# Apparent activation energy of the failure time of an oxide mask

## Problem

From time $t=0$ a borosilicate glass holds the outer face $x=0$ of an oxide mask of thickness $d$ at the boron solubility $C_0$. Silicon fills $x>d$, and both media start free of boron. Each anneal is isothermal, the boundaries do not move, and Fick's law holds with concentration-independent diffusivities $D_{ox}$ and $D_{Si}$. At $x=d$ the flux is continuous and $C_{Si}=mC_{ox}$. The mask fails when the concentration on the silicon side of the interface reaches $C_f$.

With $\beta=1/k_BT$ and positive $E$ and $H$,

$$D_{ox}\propto e^{-\beta E},\qquad C_0\propto e^{-\beta H},$$

while $d$, $C_f$, $m$ and $D_{Si}/D_{ox}$ are independent of temperature. Find $E_{app}=d\ln t_{fail}/d\beta$, its limits and its crossovers. Evaluate it between 950 and 1150 °C.

## 1. Dimensionless groups

Let $s$ be the Laplace variable of time and $p=d\sqrt{s/D_{ox}}$. In the silicon the transformed concentration decays as $\exp[-(x-d)\sqrt{s/D_{Si}}]$. The two interface conditions then combine into

$$\frac{\partial\tilde C_{ox}}{\partial x}=-\frac{\kappa p}{d}\,\tilde C_{ox}\quad\text{at }x=d,\qquad \kappa=m\sqrt{\frac{D_{Si}}{D_{ox}}}.$$

In the oxide the solution is proportional to $\cosh[p(1-x/d)]+\kappa\sinh[p(1-x/d)]$ and equals $C_0/s$ at $x=0$. The fraction $F=C_{Si}(d,t)/mC_0$ therefore has the transform

$$\tilde F=\frac{1}{s(\cosh p+\kappa\sinh p)}=\frac{(1-a)e^{-p}}{s(1-ae^{-2p})},\qquad a=\frac{\kappa-1}{\kappa+1}.\tag{1}$$

Since $|a|<1$, we expand in a geometric series and invert term by term:

$$F(z)=(1-a)\sum_{n=0}^\infty a^n\operatorname{erfc}[(2n+1)z],\qquad z=\frac{d}{2\sqrt{D_{ox}t}}.\tag{2}$$

By the comparison principle for diffusion, $F$ rises monotonically with time, from 0 to 1. Failure occurs at

$$F(z)=\theta\equiv\frac{C_f}{mC_0},\qquad t_{fail}=\frac{d^2}{4D_{ox}z^2}.\tag{3}$$

There is one root for $0<\theta<1$ and none for $\theta\ge1$. From here on $z$ denotes this root. It depends on the two groups $\theta$ and $\kappa$ and not on $d$, so $t_{fail}\propto d^2$ in every regime.

## 2. The activation energy

At fixed $\kappa$, differentiating $\ln F=\ln\theta$ gives $(F'/F)\,dz/d\beta=H$. Equation (3) gives $E_{app}=E-2\,d\ln z/d\beta$. Hence

$$E_{app}=E+Hg(z),\qquad g=-\frac{2F}{zF'}>0.\tag{4}$$

Heating both speeds diffusion and strengthens the source, so the two contributions add. The same differentiation shows that $g=-\partial\ln t_{fail}/\partial\ln C_0$. Neither $g$ nor $E_{app}$ depends on the mask thickness.

## 3. Large z: a low threshold

Shifting the variable in the integral that defines erfc gives

$$\sqrt\pi\,e^{z^2}\operatorname{erfc}z=2\int_0^\infty e^{-2zv-v^2}dv=\frac1z\int_0^\infty e^{-u-u^2/4z^2}du.\tag{5}$$

This function decreases with $z$. Term $n$ of (2) is therefore at most $|a|^ne^{-8nz^2}$ times the first in magnitude, and all later terms together are at most a fraction

$$\delta=\frac{|a|e^{-8z^2}}{1-|a|e^{-8z^2}}$$

of it. In $F'$ the relative correction is also of order $e^{-8z^2}$. Keeping the first term,

$$\operatorname{erfc}z=\varepsilon\equiv\frac{(1+\kappa)\theta}{2},\qquad g=\frac{\sqrt\pi\,e^{z^2}\operatorname{erfc}z}{z}.\tag{6}$$

Expanding $e^{-u^2/4z^2}$ in (5) yields the result

$$\boxed{E_{app}=E+\frac{H}{z^2}\left[1-\frac{1}{2z^2}+\frac{3}{4z^4}-\dots\right]}\tag{7}$$

Because $1-y<e^{-y}<1$ for $y>0$, the leading form $E+H/z^2$ exceeds the value from (6) by less than $H/2z^4$.

To find $z$, put $L=\ln[1/(\sqrt\pi\,\varepsilon)]$. Then $z^2+\ln z=L+O(z^{-2})$, and one iteration gives

$$z^2=L-\tfrac12\ln L+O(\ln L/L).\tag{8}$$

The source thus enters the failure time through a logarithm. Since $dz/d\beta=-Hzg/2$, the Arrhenius plot has curvature $dE_{app}/d\beta=-H^2zgg'/2\simeq H^2/z^4$, and $E_{app}$ falls on heating.

**Limits of $\kappa$ at large $z$.**

- For $\kappa\ll1$, $\varepsilon=(C_f/2mC_0)(1+\kappa)$. The interface reflects boron, and $D_{Si}$ drops out at leading order.
- For $\kappa\gg1$, $\varepsilon=(C_f/2C_0)\sqrt{D_{Si}/D_{ox}}\,(1+1/\kappa)$. The silicon acts as a sink, and $m$ drops out at leading order.
- The crossover is $\kappa=1$, where $a=0$ and $F=\operatorname{erfc}z$.

If the ratio of diffusivities is released and $D_{Si}$ has its own activation energy $E_{Si}$, then $d\ln\kappa/d\beta=(E-E_{Si})/2$. Differentiating $\ln\varepsilon$ shows that (7) holds with $H$ replaced by

$$H+\frac{\kappa}{1+\kappa}\,\frac{E-E_{Si}}{2}.$$

## 4. Small z: a threshold near saturation

Let $z\to0$ at fixed $\kappa$. Insert $\operatorname{erfc}y=1-2y/\sqrt\pi+O(y^3)$ in (2) and use $(1-a)\sum(2n+1)a^n=\kappa$:

$$F=1-\frac{2\kappa z}{\sqrt\pi}+O(z^3),\qquad g=\frac{\sqrt\pi}{\kappa z}-2+O(z).\tag{9}$$

Thus $z\simeq\sqrt\pi(1-\theta)/2\kappa$, and

$$t_{fail}\simeq\frac{\kappa^2d^2}{\pi D_{ox}(1-\theta)^2},\qquad E_{app}\simeq E+\frac{2H\theta}{1-\theta}.$$

Both diverge as $mC_0$ falls to $C_f$.

## 5. The intermediate regime and the crossovers

For $\kappa\gg1$ there is a window $1/\kappa\ll z\ll1$. For $1/\kappa\ll p\ll1$, equation (1) becomes

$$\tilde F=\frac{1}{s\kappa p}\left[1-\frac{p^2}{6}-\frac{1}{\kappa p}+\dots\right].$$

The inverses of $1/(sp)$, $p/s$ and $1/(sp^2)$ are $1/(\sqrt\pi z)$, $2z/\sqrt\pi$ and $1/(4z^2)$. Therefore

$$F\simeq\frac{1}{\sqrt\pi\,\kappa z}\left[1-\frac{z^2}{3}-\frac{\sqrt\pi}{4\kappa z}\right],\qquad g\simeq2-\frac{4z^2}{3}+\frac{\sqrt\pi}{2\kappa z}.\tag{10}$$

The three regimes for $\kappa\gg1$ are, at leading order:

| Regime | $t_{fail}$ in units of $d^2/D_{ox}$ | $E_{app}-E$ |
|---|---|---|
| $z\gg1$ | $1/(4L)$ | $H/z^2$ |
| $1/\kappa\ll z\ll1$ | $\pi\kappa^2\theta^2/4$ | $2H$ |
| $z\ll1/\kappa$ | $\kappa^2/[\pi(1-\theta)^2]$ | $\sqrt\pi H/(\kappa z)$ |

We define a crossover as the point where neighbouring leading forms of $g$ are equal. This places them at $z_A=1/\sqrt2$ and $z_B=\sqrt\pi/2\kappa$. For $\kappa=1$ the window is absent, and the two outer forms meet at $z=1/\sqrt\pi$.

## 6. Numbers for the borosilicate source

All of the following parameters are assumed, so the results are those of the model:

- $d$ = 50 nm, $m$ = 0.3 and $\kappa$ = 10;
- $E$ = 3.5 eV and $H$ = 0.7 eV;
- $C_f$ = 10¹⁶ cm$^{-3}$;
- at 1050 °C, $D_{ox}$ = 10⁻¹⁶ cm$^2$/s and $C_0$ = 10²¹ cm$^{-3}$.

Solving (3) and evaluating (4) gives:

| $T$ (°C) | $\theta$ | $z^2$ | $t_{fail}$ (s) | $Hg$ (eV) | $H/z^2$ (eV) | $E_{app}$ (eV) |
|---|---|---|---|---|---|---|
| 950 | 5.51 × 10⁻⁵ | 6.53 | 1.18 × 10⁵ | 0.1004 | 0.1073 | 3.600 |
| 1050 | 3.33 × 10⁻⁵ | 7.00 | 8930 | 0.0940 | 0.1000 | 3.594 |
| 1150 | 2.17 × 10⁻⁵ | 7.40 | 977 | 0.0892 | 0.0946 | 3.589 |

**Regime.** The crossovers $z_A$ = 0.707 and $z_B$ = 0.0886 correspond, by (2), to $\theta$ = 0.0581 and 0.414. The source term $Hg$ reaches $E$ at $z$ = 0.0380, where $\theta$ = 0.645. Every tabulated $\theta$ is more than a hundred times smaller than these values, so the whole temperature range lies in the regime of large $z$. At the cold end, where $z$ is smallest, $\delta$ = 1.7 × 10⁻²³.

As $z$ increases at fixed $\kappa$ = 10 and $H$ = 0.7 eV, the plotted source term $E_{app}-E=Hg$ falls from above $E$ to a small fraction of it. The leading forms $\sqrt\pi H/(\kappa z)$, $2H$ and $H/z^2$ are drawn joined at $z_B$ and $z_A$; at this $\kappa$ the window between them is narrow, and the full result shows a shoulder there rather than a plateau. The three tabulated temperatures lie close together on the $H/z^2$ branch.

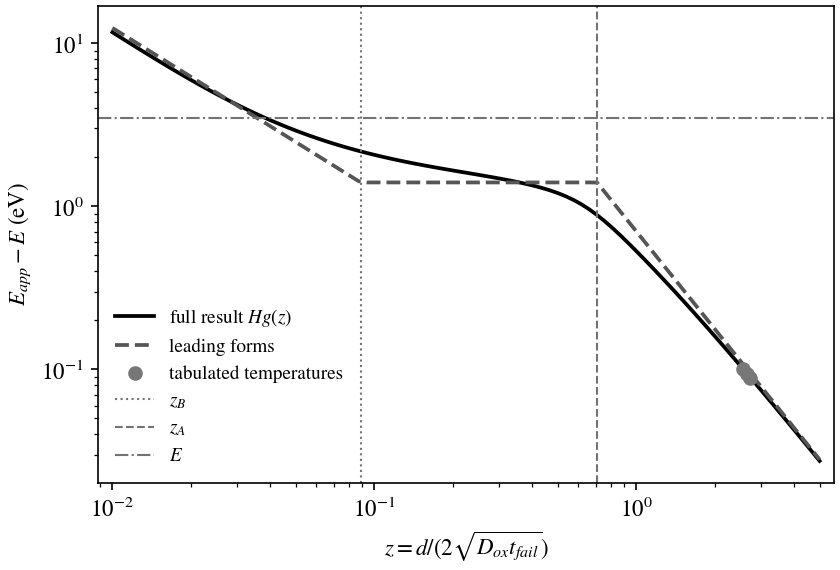

**Accuracy of the expansions.** At 1050 °C, $L$ = 8.03, and (8) gives $z^2$ = 6.990 against the root 6.997. The leading form $E+H/z^2$ is too high by 6.0 meV, within the bound of 7.1 meV.

**Two-point slope.** An Arrhenius line through the cold (c) and hot (h) ends has the slope

$$\frac{\ln(t_c/t_h)}{\beta_c-\beta_h}=E+\frac{2\ln(z_h/z_c)}{\beta_c-\beta_h},$$

which is 3.595 eV. Reading this slope as the activation energy of $D_{ox}$ overestimates $E$ by 95 meV, or 2.7 percent.